# How many converters should share the pixel stream?

Dear colleague,

The least-power number of converters in your stacked sensor follows from two competing costs. Each added converter brings its own static power, but it also lets all the others run more slowly. Below I derive the optimum twice: first by varying the number of converters, then by bounding the power of each converter separately.

## The model

Let $R$ be the total pixel rate in conversions per second, and let $n$ identical converters handle it. A converter running at the constant sample rate $f$ draws

$$p(f)=P_0+Ef+af^2,\qquad P_0>0,\quad E\ge 0,\quad a>0 .$$

Here $P_0$ is the static power, $E$ is an energy per conversion, and $a$ sets the part of the power that rises as the square of the rate. The unit of $a$ is the joule second. All three parameters are independent of $n$ and $R$, and all $n$ converters stay powered. The claim is that, with $n$ treated as a continuous variable, the total power is least at

$$n_*=R\sqrt{\frac{a}{P_0}},\qquad P_{\min}=R\left[E+2\sqrt{aP_0}\right].$$

## First derivation: vary the number of converters

Share the stream equally, so that $f=R/n$. The total power is

$$P(n)=n\,p(R/n)=nP_0+ER+\frac{aR^2}{n}.$$

The middle term does not depend on $n$: every pixel is converted once, whichever converter does it. Differentiating the other two terms gives

$$\frac{dP}{dn}=P_0-\frac{aR^2}{n^2},\qquad \frac{d^2P}{dn^2}=\frac{2aR^2}{n^3}>0 .$$

The second derivative is positive for every $n>0$, so $P$ is strictly convex and its one stationary point is the global minimum. Setting the first derivative to zero gives $n_*^2=aR^2/P_0$, whose positive root is the stated $n_*$. At that point

$$n_*P_0=R\sqrt{aP_0},\qquad \frac{aR^2}{n_*}=R\sqrt{aP_0}.$$

The static and quadratic parts are equal at the optimum. Adding them to $ER$ gives $P_{\min}$.

The cost of missing the optimum follows from $aR^2=P_0n_*^2$:

$$P(n)-P_{\min}=P_0\left(n+\frac{n_*^2}{n}-2n_*\right)=\frac{P_0\,(n-n_*)^2}{n}.$$

A real sensor needs a whole number of converters. Going from $n$ to $n+1$ changes the power by

$$P(n+1)-P(n)=P_0-\frac{aR^2}{n(n+1)} ,$$

so a whole number $n$ is optimal under equal sharing when $n(n-1)\le n_*^2\le n(n+1)$.

## Second derivation: bound each converter separately

Now drop equal sharing. Let converter $i$ run at any rate $f_i\ge 0$, with $\sum_i f_i=R$, and let $n$ be a whole number from the start. I look for a price $\lambda$ per conversion such that no converter can work more cheaply than $\lambda f$.

Geometrically, $\lambda f$ is the straight line through the origin that touches the curve $p(f)$ from below. At the point of contact both the values and the slopes agree:

$$P_0+Ef+af^2=\lambda f,\qquad E+2af=\lambda .$$

Substituting the second equation into the first gives $P_0=af^2$, hence

$$f_*=\sqrt{\frac{P_0}{a}},\qquad \lambda=E+2\sqrt{aP_0}.$$

That this line nowhere lies above the curve follows from the identity

$$p(f)-\lambda f=P_0-2\sqrt{aP_0}\,f+af^2=\left(\sqrt a\,f-\sqrt{P_0}\right)^2\ge 0 .$$

Summing over the converters and using $\sum_i f_i=R$,

$$P=\sum_{i=1}^{n}p(f_i)=\lambda R+\sum_{i=1}^{n}\left(\sqrt a\,f_i-\sqrt{P_0}\right)^2\ \ge\ \lambda R .$$

This bound holds for every number of converters and every division of the stream. Equality requires each square to vanish, so every converter must run at $f_*$. The rates then add up to $R=nf_*$, which gives $n=R/f_*=R\sqrt{a/P_0}=n_*$. The power is $\lambda R=P_{\min}$, as before.

If $R/f_*$ is not a whole number, the squares cannot all vanish and the power lies above $\lambda R$. For a given $n$, write $f_i=R/n+\delta_i$ with $\sum_i\delta_i=0$. Then

$$\sum_i f_i^2=\frac{R^2}{n}+\sum_i\delta_i^2 ,$$

so uneven loading adds $a\sum_i\delta_i^2$ to the power. Equal sharing, a premise of the first derivation, is here a result.

## Your sensor

You have 12 megapixels at 60 frames per second and a static power of 20 µW per converter. With one conversion per pixel per frame, spread evenly over the frame time, the pixel rate is 7.20 × 10⁸ s⁻¹. For the other two parameters I assume $E$ = 50 pJ and $a$ = 3 × 10⁻¹⁷ J s. The powers and converter numbers below therefore belong to this model, and your own fit of $p(f)$ should replace the assumed values.

The preferred rate per converter is $f_*$ = 8.16 × 10⁵ s⁻¹, and the continuous optimum is $n_*$ = 881.8. The whole-number condition selects 882 converters. The minimum power is $P_{\min}$ = 71.3 mW, and rounding $n_*$ to a whole number costs 0.77 nW.

The pixels do not divide equally among 882 converters. Let the numbers of pixels per converter differ by at most one. Each rate then differs from the mean by less than one conversion per frame, so the added power is below $na\nu^2$ = 0.095 nW, where $\nu$ is the frame rate. Even with this addition, the chosen number needs less power than either neighbouring whole number.

The table compares other choices under equal sharing. Its last row gives one converter to each column of an array with 4000 columns.

| Converters | Static part (mW) | $ER$ (mW) | Quadratic part (mW) | Total (mW) |
|---|---|---|---|---|
| 441 | 8.82 | 36 | 35.3 | 80.1 |
| 882 | 17.6 | 36 | 17.6 | 71.3 |
| 1764 | 35.3 | 36 | 8.82 | 80.1 |
| 4000 | 80 | 36 | 3.89 | 120 |

Halving and doubling the number cost nearly the same. To see why, set $n=\kappa n_*$ in the formula for the excess:

$$P(\kappa n_*)-P_{\min}=P_0n_*\left(\kappa+\frac1\kappa-2\right).$$

The right-hand side is unchanged when $\kappa$ is replaced by $1/\kappa$. For $\kappa=2$ and $\kappa=1/2$ it equals $P_0n_*/2$.

Power, in total and by part, is plotted against the number of converters on a logarithmic axis, under equal sharing and with $R$ = 7.20 × 10⁸ s⁻¹, $P_0$ = 20 µW, $E$ = 50 pJ and $a$ = 3 × 10⁻¹⁷ J s held fixed. The static and quadratic parts cross at $n_*$, where the total is least, and the total rises symmetrically on either side.

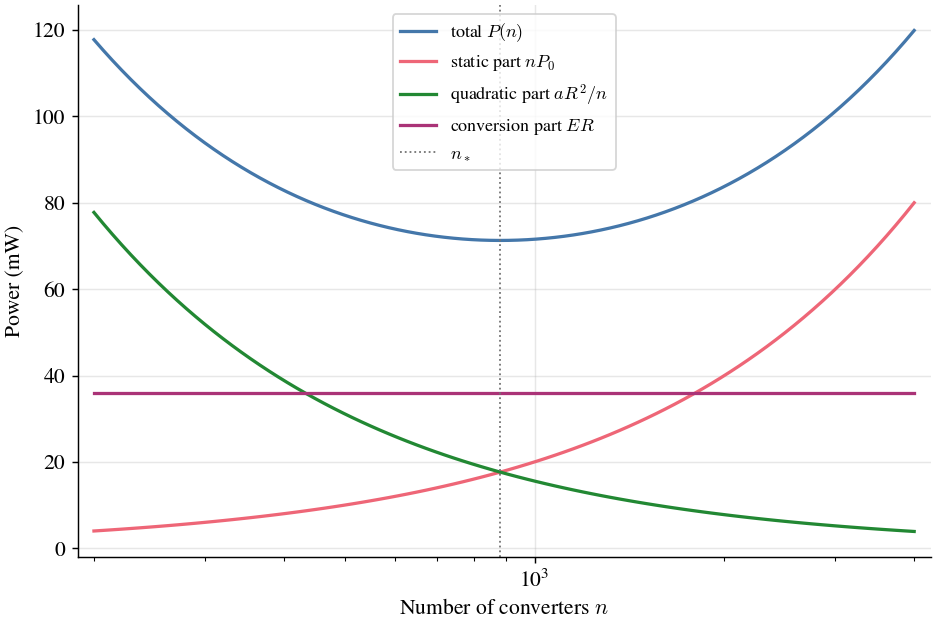

## What linear growth means

The minimum power is proportional to $R$ when the number of converters is chosen anew for each pixel rate. The rate per converter then stays at $f_*$, and a faster sensor gets more converters. If $n$ is held fixed, the term $aR^2/n$ grows quadratically.

Suppose you double the frame rate. A redesigned sensor has twice the $n_*$ and needs 143 mW. Keeping the 882 converters of the first design takes 160 mW.

Whole numbers change the linear law by a bounded amount. For $n_*\ge 1/2$, let $m\ge 1$ be a whole number nearest to $n_*$, so that $|m-n_*|\le 1/2$. The formula for the excess then places the least equal-sharing power between $\lambda R$ and $\lambda R+P_0/(4m)$.

At the continuous optimum, the number of pixels per converter is $f_*/\nu$. Here it is 1.36 × 10⁴. It does not depend on the size of the array, and it halves when the frame rate doubles.

## What each route assumes

**Both routes** assume identical converters, constant sample rates, and the quadratic law $p(f)$ over the rates being compared. They also assume that $P_0$, $E$ and $a$ do not change with $n$ or $R$. A shared power $P_c$ independent of $n$ and $R$ leaves $n_*$ unchanged and raises the minimum to $P_c+\lambda R$, which is still linear in $R$ but no longer proportional to it.

**The first route** assumes equal sharing and treats $n$ as continuous. In return, it gives the cost of any other $n$ and the test for the best whole number.

**The second route** assumes neither equal sharing nor a continuous $n$. It needs the total rate to be fixed and each converter's power to depend on its own rate alone. Its lower bound holds for every whole $n$, but the bound is reached when $R/f_*$ is a whole number and every converter runs at $f_*$.